The manuscript concludes that oxygen behaves as a rigid ion of charge $-2e$ once it nears the cation plane. The figure supports a useful formula there, but not this conclusion.

The system is a model chain with one oxygen well and one cation well per period $a=0.50$ nm, and two electrons that do not interact. The simple formula is $P=Qu/(aA)$, where $P$ is the size of the polarization, $u$ the oxygen displacement, $A$ the chain's cross-section and $Q$ a constant charge. Follow the black curve through the two bands.

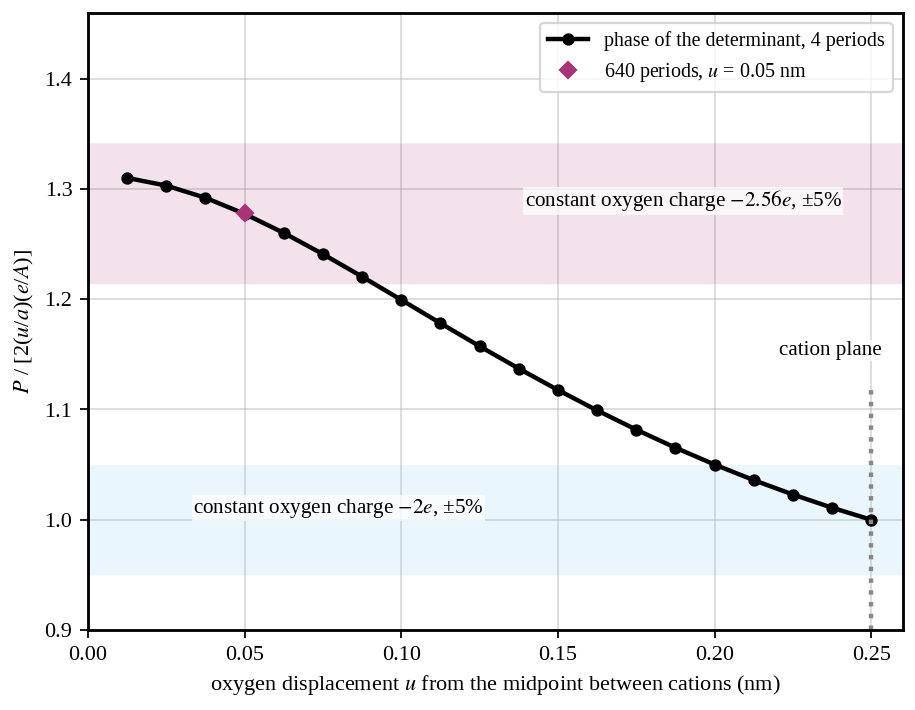

With $Q=2.56e$, the formula holds to 5% from the smallest displacements drawn up to about 0.09 nm. With $Q=2e$, it holds equally well from about 0.20 nm to the cation plane at 0.25 nm. Between these ranges neither constant will do. The limits belong to this chain and its chosen wells; another oxide needs its own curve.

The ordinate, however, is an average over the whole displacement from the midpoint. The charge that responds to a further small step is set by the slope of $P$, hence by the slope of $u$ times the ordinate. Form that product at 0.20 nm and at the cation plane. It grows by only 0.040 nm over a step of 0.050 nm, so the charge acting there is about $2e\times0.040/0.050=1.6e$ in size, well short of $2e$.

Nor is the curve's end point evidence for a rigid ion. With oxygen in the cation plane the chain is mirror-symmetric, and symmetry then allows only whole numbers on this axis, however the electrons are shared on the way.

A claim about the ion's charge needs $P$ at closely spaced displacements near the plane, with the slope reported. A claim about its cause needs the same slope recomputed with the cation well made shallower and deeper.